Dear colleague,

An Al₂O₃ film between two layers of amorphous SiO₂ can lower its bulk free energy by crystallising, but it must then replace two amorphous faces by two crystalline ones. The bulk gain grows with thickness and the face cost does not. From this I derive the thickness at which the crystalline film becomes the more stable one, and then the number of deposition cycles to which it corresponds.

1. Premises and conventions

(a) The film is flat, laterally uniform and wide, so that its outer rim is left out. Temperature T and ambient pressure are fixed. The quantity to be minimised is therefore the Gibbs energy, and I write Φ for the Gibbs energy per unit film area.

(b) The film holds n moles of Al₂O₃ formula units per area. No matter passes between film and caps, and none moves sideways. The film area is fixed, so a change of density appears as a change of thickness.

(c) The amorphous film has molar Gibbs energy μ_a and molar volume v_a. The crystalline film has μ_c and v_c. Both are bulk values, independent of thickness.

(d) Caps 1 and 2 are the same in both states. An interface between cap i and the film has an excess Gibbs energy per area γ_ai if the film is amorphous and γ_ci if it is crystalline. These energies do not depend on film thickness.

(e) The crystal is corundum with its c axis along the film normal. Until section 6 it is free of strain.

Two differences carry the argument:

Δμ = μ_a − μ_c,
G = (γ_c1 + γ_c2) − (γ_a1 + γ_a2).

Δμ is positive when the bulk crystal is the more stable phase. G is positive when crystalline faces cost more than amorphous ones. Note that G is a difference of interface energies: the amorphous film has two faces as well, and their energy is recovered when they disappear.

2. The threshold

Let Φ_0 be the contribution of the two caps. By (c) and (d),

Φ_a = Φ_0 + n μ_a + γ_a1 + γ_a2,
Φ_c = Φ_0 + n μ_c + γ_c1 + γ_c2.

The same n stands in both lines because crystallisation conserves matter. Subtraction removes Φ_0:

ΔΦ = Φ_c − Φ_a = G − n Δμ.

To turn the amount into a thickness, I let h denote the thickness of the film in its crystalline state. Then h = n v_c. The bulk free energy gained per volume of crystal is

g_v = Δμ / v_c,

so that n Δμ = (h / v_c)(g_v v_c) = g_v h, and

ΔΦ(h) = G − g_v h.

Take G > 0 and g_v > 0. The crystalline film is more stable when ΔΦ < 0, that is, when g_v h > G. Division by the positive number g_v keeps the direction of the inequality:

h > h_c, with h_c = G / g_v.

At h = h_c the two films have equal Gibbs energy. Below h_c the amorphous film is the more stable one. Inserting G = g_v h_c gives the equivalent form

ΔΦ(h) = −g_v (h − h_c),

so each further unit of thickness beyond the threshold adds the full bulk gain g_v to the stability of the crystal.

The signs matter. If G ≤ 0 and g_v > 0, then ΔΦ < 0 for every h > 0, and the crystal has no lower threshold. If G > 0 and g_v ≤ 0, then ΔΦ > 0 for every h, and the amorphous film is stable throughout. If both are negative, the ratio G/g_v is again positive, but the inequality reverses and the crystal is stable below that thickness. The onset formula therefore belongs to the case G > 0, g_v > 0, which I keep from here on.

3. Thickness before crystallisation, and cycles

You measure the film as deposited, when it is amorphous. Its thickness is then h_a = n v_a. With r = v_a / v_c,

h_a = r h.

The threshold for the as-deposited thickness is consequently

h_a,c = r h_c = G v_a / Δμ.

The same result follows if the bulk gain is referred to the volume of the amorphous film, Δμ / v_a, from the start. What must not be mixed is a gain per crystal volume with a thickness of amorphous film, since that would misplace the threshold by the factor r. The critical amount n_c = G / Δμ is free of this choice.

Let every cycle, including the first, add an amorphous thickness s. After N cycles h_a = N s, and the condition for a stable crystal reads N > r h_c / s. The smallest whole number that satisfies this strict inequality is

N_c = floor(r h_c / s) + 1,

where floor denotes the largest integer not above its argument. The cap is deposited after these N cycles, and the two states are compared with both caps in place.

4. Could a partly crystalline film be more stable?

So far I have compared two uniform films. A mixed film might have a lower energy than either, so it has to be examined.

First consider layers parallel to the caps. Let γ_ca > 0 be the energy per area of an interface between crystalline and amorphous Al₂O₃. Write d_i = γ_ci − γ_ai for the extra cost at cap i, so that G = d_1 + d_2. Suppose that crystalline layers of total thickness x, with 0 < x < h, coexist with amorphous layers, and that there are j internal interfaces. Relative to the amorphous film the energy is

ΔΦ_mix = (sum of d_i over caps touched by crystal) + j γ_ca − g_v x.

Now impose the condition

d_i ≤ γ_ca for both caps.

The number j is at least the number of caps not touched by crystal. If neither cap is touched, the outermost crystalline faces are two internal interfaces. If one cap is touched, the film must change phase at least once on the way to the other. If both are touched, the claim is that j ≥ 0, which holds. Each untouched cap i can thus be assigned its own internal interface, whose cost γ_ca is at least d_i. The interface terms therefore add up to at least d_1 + d_2 = G, and

ΔΦ_mix ≥ G − g_v x > G − g_v h = ΔΦ(h).

The last step uses x < h. Every layered mixture lies above the fully crystalline film. For h ≤ h_c the right-hand side is not negative, so every mixture also lies above the amorphous film. The most stable layered state is thus amorphous below h_c and fully crystalline above it.

The condition on γ_ca is needed. Let the caps be equal, with d_1 = d_2 = d > γ_ca. A crystalline core separated from both caps by amorphous margins has energy 2γ_ca − g_v x. For h between 2γ_ca / g_v and 2d / g_v = h_c, margins thin enough make x > 2γ_ca / g_v, and this energy is negative. Crystalline material would then be favoured below h_c.

Next consider regions side by side, each uniform through the thickness. Let a fraction f of the area be crystalline, with 0 < f < 1, and let the boundaries have length ℓ per area and energy λ > 0 per length. Then

ΔΦ_side = f (G − g_v h) + λ ℓ.

For h ≤ h_c the first term is not negative and the second is positive, so the amorphous film is lower. For h > h_c the bracket is negative, and f < 1 gives f (G − g_v h) > G − g_v h, so the fully crystalline film is lower. The threshold is unchanged.

5. What the threshold says about the start of crystallisation

The inequality h > h_c compares end states. To see what it implies for a path between them, let a crystalline disc of radius R reach from cap to cap in an otherwise amorphous film. With κ = g_v h − G, and λ independent of R, its energy relative to the amorphous film is

E(R) = 2πRλ − πR²κ.

The first term is the cost of the rim. The second is the area of the disc times ΔΦ. For h ≤ h_c we have κ ≤ 0, and E rises with R without end. For h > h_c the derivative

dE/dR = 2π(λ − κR)

vanishes at R* = λ/κ. It is positive for smaller R and negative for larger R, so R* marks a maximum, of height

E* = 2πλ²/κ − πλ²/κ = πλ² / (g_v h − G).

As h approaches h_c from above, the denominator tends to zero. If λ keeps a positive limit there, E* grows without bound. On this path, a film just above the threshold has a stable crystalline state but an arbitrarily high barrier in front of it. A film that is still amorphous slightly above h_c therefore does not contradict the thermodynamic result.

6. Residual strain in the crystal

Suppose that the crystalline film is held at an equal biaxial in-plane strain ε, while the amorphous film is unstrained. I use linear elasticity, and I take the interface energies per actual area to be independent of ε. Let axes 1 and 2 lie in the plane and axis 3 along c. The strains are ε_1 = ε_2 = ε and ε_3 = e. In a trigonal crystal the constant C14 couples shear to the difference ε_1 − ε_2, which is zero here, so no shear stress arises and the shear strains may be set to zero. The elastic energy per undeformed volume is

w = (C11 + C12) ε² + 2 C13 ε e + ½ C33 e².

The caps can move along the normal, so the normal stress in excess of ambient pressure vanishes:

∂w/∂e = 2 C13 ε + C33 e = 0, hence e = −2 C13 ε / C33.

Insertion turns the last two terms of w into −4 C13² ε²/C33 + 2 C13² ε²/C33. Therefore

w = M ε², with M = C11 + C12 − 2 C13² / C33.

This energy is added to the crystal. With h now meaning n v_c, the thickness equivalent to the unstrained crystal,

ΔΦ = G − (g_v − M ε²) h.

For M ε² < g_v the threshold becomes

h_c(ε) = G / (g_v − M ε²).

With M > 0, strain of either sign raises the threshold, because ε enters squared. If M ε² ≥ g_v, the bracket is no longer positive and the strained crystal has no thickness at which it is the more stable state.

7. Numerical illustration: Al₂O₃ between two SiO₂ layers

The two caps are equal, so γ_c1 = γ_c2 = γ_c and γ_a1 = γ_a2 = γ_a, and

G = 2(γ_c − γ_a).

The lattice constants of corundum are a = 4.7589 Å and c = 12.991 Å (compiled values, Lallet 2009, room temperature presumed). I use them without correction to the anneal temperature. The hexagonal cell has volume (√3/2) a² c = 0.255 nm³ and, by the definition of the corundum structure, contains 6 formula units. With the Avogadro constant N_A,

v_c = N_A (√3/2) a² c / 6 = 25.6 cm³/mol.

The remaining inputs of the unstrained case are assumed parameters of the model:

Δμ = 20 kJ/mol at the anneal temperature
γ_c = 0.9 J/m² for crystalline Al₂O₃ against SiO₂
γ_a = 0.3 J/m² for amorphous Al₂O₃ against SiO₂
γ_ca = 0.7 J/m² for crystalline against amorphous Al₂O₃
r = v_a / v_c = 1.25
s = 0.1 nm of amorphous film per cycle

The bulk gain is g_v = Δμ / v_c = 7.82 × 10⁸ J/m³, and the extra face energy is G = 1.20 J/m². The threshold follows:

h_c = G / g_v = 1.53 nm of crystalline film.

The extra cost per cap, γ_c − γ_a = 0.600 J/m², is smaller than γ_ca. The condition of section 4 is met, and no layered mixture undercuts this threshold. The value of h_c also exceeds the lattice constant c, so the film at the threshold spans at least one full period along its normal.

As deposited, the same amount of material is r h_c = 1.92 nm thick. The first whole number of cycles beyond the threshold is N_c = 20.

Since h_c = 2(γ_c − γ_a)/g_v, its derivative with respect to γ_c is 2/g_v. An assumed shift of γ_c by 0.1 J/m², the same at both faces, therefore moves h_c by 0.256 nm.

For the strained case I take C11 = 497.4 GPa (compiled value, Liu 2023) together with C12 = 162.8 GPa, C13 = 116 GPa and C33 = 500.9 GPa (compiled values, Oses 2018). Their temperatures are not stated, and I use them as they stand. They give M = 606 GPa. An assumed strain of 1 % then costs M ε² = 6.06 × 10⁷ J/m³, which is less than g_v, and

h_c(ε) = 1.66 nm.

This corresponds to 2.08 nm of amorphous film and to a first stable crystalline film at 21 cycles. These thresholds belong to the model with its assumed energies, density ratio, growth per cycle and strain. In the unstrained model, a film capped after 20 cycles is the thinnest whose crystalline state has the lower Gibbs energy.

All the lines start from the same face cost G, but strain moves their zero crossing, the threshold, to larger thickness, and at 4 % strain the line rises and the crystal is never the more stable state. Plotted is ΔΦ against h, the thickness equivalent to the unstrained crystal, for strains of zero, 1 %, 2 % and 4 %. The extra face energy G = 1.20 J/m² and Δμ = 20 kJ/mol are held fixed.

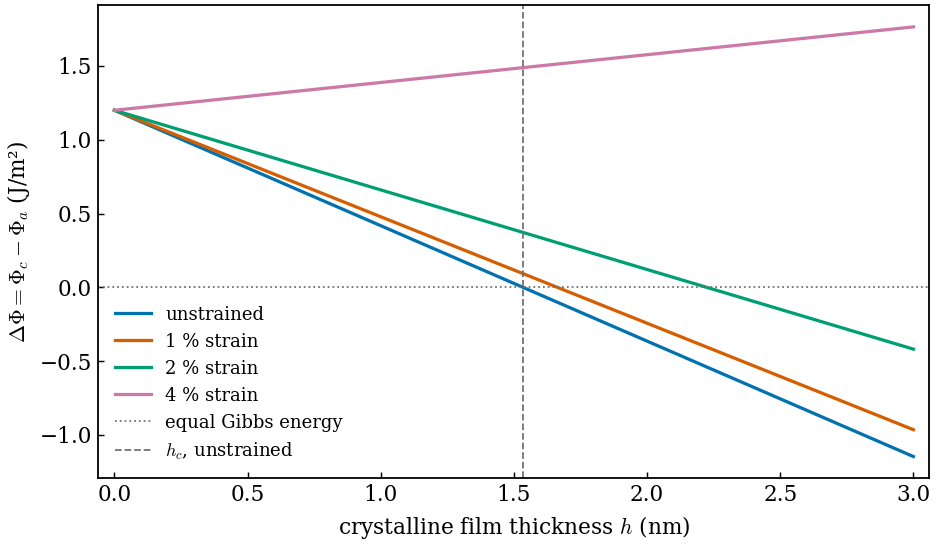

